# Friedel sum rule for the Anderson impurity, and an SU(4) nanotube dot

## 1. Model, conventions, premises

I take one impurity shell with $M$ flavours $s=1,\dots,M$, coupled to leads $\alpha=L,R$:

$$
H=\sum_s\varepsilon_d\,\hat n_s+U\sum_{s<s'}\hat n_s\hat n_{s'}+\sum_{\alpha ks}\varepsilon_k c^\dagger_{\alpha ks}c_{\alpha ks}+\sum_{\alpha ks}\left(V_\alpha c^\dagger_{\alpha ks}d_s+\text{h.c.}\right),\qquad \hat n_s=d_s^\dagger d_s .
$$

Frequencies are energies measured from the Fermi level. A superscript $R$ means the limit onto the real axis from above. I write $n_s=\langle\hat n_s\rangle$ and $N=\sum_s n_s$.

Each term of $H$ conserves the number of electrons of each flavour, so the impurity Green's function is diagonal in $s$:

$$
G_s(z)=\frac{1}{z-\varepsilon_d-\Lambda(z)-\Sigma_s(z)} .
$$

In the wide-band limit each lead has a constant density of states $\rho$ per flavour on $(-W,W)$, with $W\to\infty$. Then

$$
\Lambda(z)=\rho\sum_\alpha|V_\alpha|^2\int_{-W}^{W}\frac{d\varepsilon}{z-\varepsilon}\;\longrightarrow\;-i\Delta\,\mathrm{sgn}(\mathrm{Im}\,z),\qquad \Delta=\Delta_L+\Delta_R,\quad \Delta_\alpha=\pi\rho|V_\alpha|^2 .
$$

So $\Delta$ is the half width of the level at $U=0$. My premises are:

1. The temperature and the magnetic field are zero.
2. $\Sigma_s$ is analytic off the real axis, with $\Sigma_s(z^*)=\Sigma_s(z)^*$ and $\mathrm{Im}\,\Sigma_s^R\le 0$. For $|z|\to\infty$ it tends to a real constant and $\Sigma_s'=d\Sigma_s/dz$ tends to zero. $\Sigma_s'$ is absolutely integrable along the real and imaginary axes.
3. $\Sigma_s^R$ is continuous at $\omega=0$, and $\mathrm{Im}\,\Sigma_s^R(0)=0$.
4. $\Sigma_s$ is the functional derivative of a Luttinger–Ward functional $\Phi[G]$, a sum of closed skeleton diagrams whose frequency integrals converge and permit a shift of variables.

Premise 4 will make the Luttinger integral vanish. Flavour symmetry and a symmetric junction enter later, where I name them.

## 2. Splitting the occupation

With the spectral function $A_s(\omega)=-\mathrm{Im}\,G_s^R(\omega)/\pi$, the occupation at zero temperature is

$$
n_s=\int_{-\infty}^0 d\omega\,A_s(\omega)=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^0 d\omega\,G_s^R(\omega).
$$

On the upper side of the real axis $\Lambda=-i\Delta$ is constant, so $\partial_\omega (G_s^R)^{-1}=1-\partial_\omega\Sigma_s^R$. I multiply by $G_s^R$ and rearrange:

$$
G_s^R=\partial_\omega\ln\,(G_s^R)^{-1}+G_s^R\,\partial_\omega\Sigma_s^R .
$$

Hence

$$
n_s=-\frac1\pi\Big[\arg\,(G_s^R)^{-1}\Big]_{-\infty}^{0}+I_s,\qquad
I_s=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^0 d\omega\,G_s^R\,\partial_\omega\Sigma_s^R .
$$

$I_s$ is the Luttinger integral. It converges, because $\mathrm{Im}\,(G_s^R)^{-1}=\Delta-\mathrm{Im}\,\Sigma_s^R\ge\Delta$ gives $|G_s^R|\le1/\Delta$, and $\Sigma_s'$ is integrable.

## 3. The phase

The same inequality keeps $(G_s^R)^{-1}$ in the upper half plane for every real $\omega$. Its argument therefore stays between $0$ and $\pi$, and no multiple of $2\pi$ can enter.

At $\omega\to-\infty$ the real part tends to $-\infty$ while the imaginary part stays bounded, so the argument tends to $\pi$. At $\omega=0$, premise 3 gives

$$
(G_s^R(0))^{-1}=-E_s+i\Delta,\qquad E_s=\varepsilon_d+\Sigma_s^R(0)\ \text{real}.
$$

I define

$$
\delta_s=\pi-\arg(-E_s+i\Delta)=\arg(E_s+i\Delta)=\frac{\pi}{2}-\arctan\frac{E_s}{\Delta}.
$$

The bracket in section 2 equals $(\pi-\delta_s)-\pi=-\delta_s$, and so

$$
n_s=\frac{\delta_s}{\pi}+I_s .
$$

To see that $\delta_s$ is a scattering phase shift, I combine the two leads into the channel that couples to the impurity. Its scattering amplitude at the Fermi level is

$$
S_s=1-2i\Delta\,G_s^R(0)=\frac{-E_s-i\Delta}{-E_s+i\Delta}=\frac{E_s+i\Delta}{E_s-i\Delta}=e^{2i\delta_s}.
$$

## 4. The Luttinger integral vanishes

**Rotation to the imaginary axis.** The product $f=G_s\Sigma_s'$ is analytic in the upper half plane. There $|G_s|$ falls as $1/|z|$ and $\Sigma_s'\to0$, so a large arc in the second quadrant contributes nothing. I replace the path from $-\infty$ to $0$ by the path from $i\infty$ to $0$:

$$
\int_{-\infty}^0 d\omega\,f^R(\omega)=-i\int_0^\infty dy\,f(iy).
$$

Because $f(-iy)=f(iy)^*$, taking the imaginary part gives

$$
I_s=\frac1\pi\,\mathrm{Re}\int_0^\infty dy\,f(iy)=\int_{-\infty}^{\infty}\frac{dy}{2\pi}\,G_s(iy)\,\Sigma_s'(iy).
$$

**Shift invariance of $\Phi$.** I normalise $\Phi$ by

$$
\delta\Phi=\sum_s\int_{-\infty}^{\infty}\frac{dy}{2\pi}\,\Sigma_s(iy)\,\delta G_s(iy).
$$

At each vertex $U\hat n_s\hat n_{s'}$ one line of flavour $s$ enters and one leaves, and likewise for $s'$. The lines of a given flavour therefore form closed loops. If I add the same $\eta$ to the frequencies of all lines of one flavour $s$, frequency conservation still holds at every vertex. At zero temperature $y$ runs over the whole real line, so a change of the loop variables removes $\eta$. Thus $\Phi$ does not change under $G_s(iy)\to G_s(iy+i\eta)$ at fixed $G_{s'\ne s}$. The first-order term in $\eta$ must vanish:

$$
\int_{-\infty}^{\infty}\Sigma_s(iy)\,dG_s(iy)=0 .
$$

**Integration by parts across the jump.** $G_s$ is discontinuous at $y=0$, since $\Lambda$ changes sign there:

$$
G_s(i0^+)-G_s(i0^-)=\frac{1}{-E_s+i\Delta}-\frac{1}{-E_s-i\Delta}=-\frac{2i\Delta}{E_s^2+\Delta^2}.
$$

The integral above includes this jump, weighted by $\Sigma_s(0)$. This weight is well defined because premise 3 makes $\Sigma_s(i0^+)=\Sigma_s(i0^-)$. With $\Sigma_s$ continuous, integration by parts holds in the Stieltjes sense:

$$
0=\int\Sigma_s\,dG_s=\Big[\Sigma_sG_s\Big]_{-\infty}^{\infty}-\int G_s\,d\Sigma_s .
$$

The boundary term is zero, because $\Sigma_s$ is bounded and $G_s\to0$. Along the imaginary axis $d\Sigma_s=i\,\Sigma_s'\,dy$, so the remaining integral is $2\pi i\,I_s$. Therefore

$$
I_s=0 .
$$

The proof uses the structure of the vertices and no particular set of diagrams. It therefore also covers a truncated $\Phi$, if $G$ and $\Sigma$ are solved self-consistently and satisfy the premises. In that case $n_s$ and $\delta_s$ are those of the approximation.

**Second-order check.** With $G(iy)=\int d\tau\,e^{iy\tau}G(\tau)$, the second-order skeleton self-energy is

$$
\Sigma^{(2)}_s(\tau)=-U^2\sum_{s'\neq s}G_s(\tau)G_{s'}(\tau)G_{s'}(-\tau).
$$

The derivative $\Sigma_s'$ corresponds to $\tau\Sigma_s(\tau)$, and hence

$$
I_s^{(2)}=\int d\tau\,\tau\,\Sigma_s^{(2)}(\tau)\,G_s(-\tau)
=-U^2\sum_{s'\ne s}\int d\tau\,\tau\,G_s(\tau)G_s(-\tau)G_{s'}(\tau)G_{s'}(-\tau)=0 .
$$

The integrand is odd. The integral converges absolutely, because $G$ is bounded and falls as $1/|\tau|$ when $A_s$ is continuous at the Fermi level.

## 5. Sum rule and spectral height

With $I_s=0$ I have the Friedel sum rule in the wide-band limit:

$$
\boxed{\;\delta_s=\pi n_s\;}
$$

From the definition of $\delta_s$, $\sin\delta_s=\Delta/\sqrt{E_s^2+\Delta^2}$. The spectral function at the Fermi level is then

$$
A_s(0)=\frac1\pi\,\frac{\Delta}{E_s^2+\Delta^2}=\frac{\sin^2(\pi n_s)}{\pi\Delta}.
$$

At fixed $n_s$ and $\Delta$ this height does not depend on $U$.

## 6. Conductance

Both leads couple to every flavour in the same ratio $\Delta_L:\Delta_R$. For such proportional coupling the Meir–Wingreen formula gives the linear conductance

$$
\mathcal G=\frac{e^2}{h}\sum_s\int d\omega\left(-\frac{\partial f_F}{\partial\omega}\right)\frac{4\pi\Delta_L\Delta_R}{\Delta}\,A_s(\omega),
$$

where $f_F$ is the Fermi function and $A_s$ the equilibrium spectral function. As the temperature goes to zero, $-\partial f_F/\partial\omega\to\delta(\omega)$. For a symmetric junction, $\Delta_L=\Delta_R=\Delta/2$, the prefactor becomes $\pi\Delta$, and

$$
\mathcal G=\frac{e^2}{h}\sum_s\pi\Delta A_s(0)=\frac{e^2}{h}\sum_s\sin^2(\pi n_s).
$$

I can confirm this from the phase shift. In a symmetric junction the even combination of the leads acquires $e^{2i\delta_s}$ and the odd one acquires $1$. The transmission amplitude from left to right is $(e^{2i\delta_s}-1)/2$, whose squared modulus is $\sin^2\delta_s$.

If the ground state is symmetric among the $M$ flavours, $n_s=N/M$ and

$$
\boxed{\;\mathcal G=\frac{Me^2}{h}\,\sin^2\frac{\pi N}{M}\;}
$$

For $M=2$, spin alone, this is $(2e^2/h)\sin^2(\pi N/2)$. For $M=4$ it is $(4e^2/h)\sin^2(\pi N/4)$.

The plot compares the zero-temperature conductance for $M=2$ and $M=4$ as $N$ goes from 0 to 2, for a symmetric junction and a flavour-symmetric ground state. The curves cross at $N=1$, where both give $2e^2/h$, so the conductance there does not tell the two cases apart. At $N=2$ it does: the conductance vanishes for $M=2$ and reaches its maximum $4e^2/h$ for $M=4$.

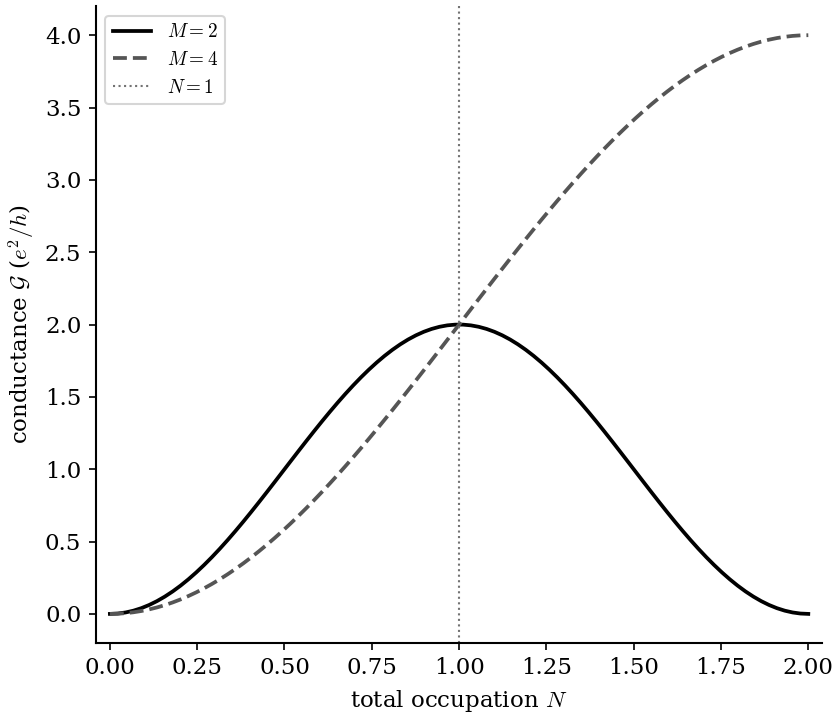

## 7. Numerical illustration: nanotube dot at one and two electrons

I model a carbon nanotube dot by one shell with two spins and two valleys, so $M=4$. The levels are degenerate, and tunnelling conserves spin and valley with equal strength for all four flavours. $N$ counts the electrons in this shell, and the gate is set so that its ground-state expectation value is 1 or 2. I use a symmetric junction with an assumed half width $\Delta=$ 2 meV.

For $N=1$, each flavour has $n_s=1/4$ and $\delta_s=\pi/4$. For $N=2$, $n_s=1/2$ and $\delta_s=\pi/2$. The effective level position follows from $E_s=\Delta\cot\delta_s$.

| Quantity | $N=1$ | $N=2$ |
|---|---|---|
| $\delta_s$ (degrees) | 45.0 | 90.0 |
| $E_s$ (meV) | 2 | 0 |
| $A_s(0)$ per flavour (1/meV) | 0.0796 | 0.159 |
| $\mathcal G$ in units of $e^2/h$ | 2 | 4 |
| $\mathcal G$ (A/V) | 7.75 × 10⁻⁵ | 1.55 × 10⁻⁴ |

At one electron, four channels each transmit with probability $1/2$. At two electrons, all four transmit with probability 1, so the conductance doubles. The conductances follow from the occupations and the symmetry of the model; the assumed $\Delta$ sets $E_s$ and $A_s(0)$.